A multilayer mirror for extreme ultraviolet light reflects weakly at each interface and relies on many weak waves arriving in step. How many periods should it have? The figure shows the calculated reflectance for s-polarised light of wavelength 13.5 nm. Every mirror has the same period, 6.88 nm, and only the number of periods $N$ and the angle of incidence change.

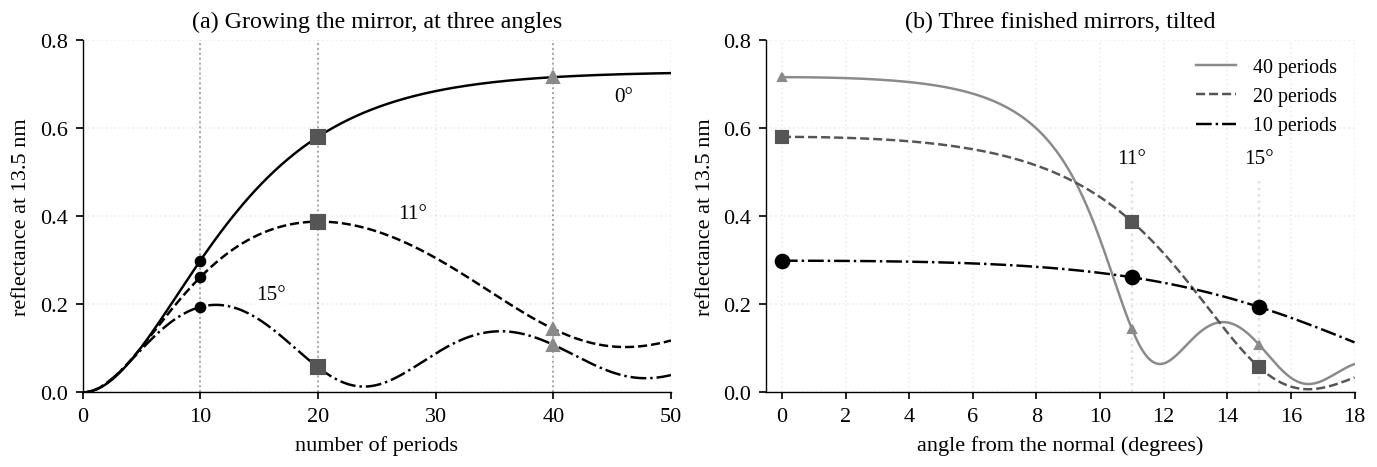

Follow the uppermost curve in panel (b) from left to right. The lead changes hands twice, and each time it passes to a mirror with half as many periods.

Panel (a) shows why. Tilting the light shortens the optical path difference between neighbouring periods, so each deeper period contributes a wave slightly out of step with the one above. Draw these contributions as equal arrows, each turned by an angle $\varphi$ from the last. The chain bends into a circle: its end is farthest from its start after half a turn, $N\varphi = 180^\circ$, and returns to it after a full turn, $N\varphi = 360^\circ$.

On the 15° curve the first minimum lies near $N = 24$, so $\varphi \approx 360^\circ/24 = 15^\circ$ per period. The maximum should then come at $N \approx 12$; compare this with the peak of the curve. Periods added beyond the peak undo the work of those already there. The arrow picture leaves out absorption and multiple reflection, so it gives only an effective $\varphi$, and the real minimum does not reach zero.

At 0° the waves stay close enough in step for the curve to climb and then level off, as absorption and reflection leave little light for the deepest periods to return.

The choice therefore depends on the light to be collected. Forty periods suit a narrow cone around the normal, while ten give up peak reflectance for a response that changes slowly with angle. If all the light arrives at one known oblique angle, there is another way out: lengthen the period to bring the waves back into step, and many periods pay off again.

Run time: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
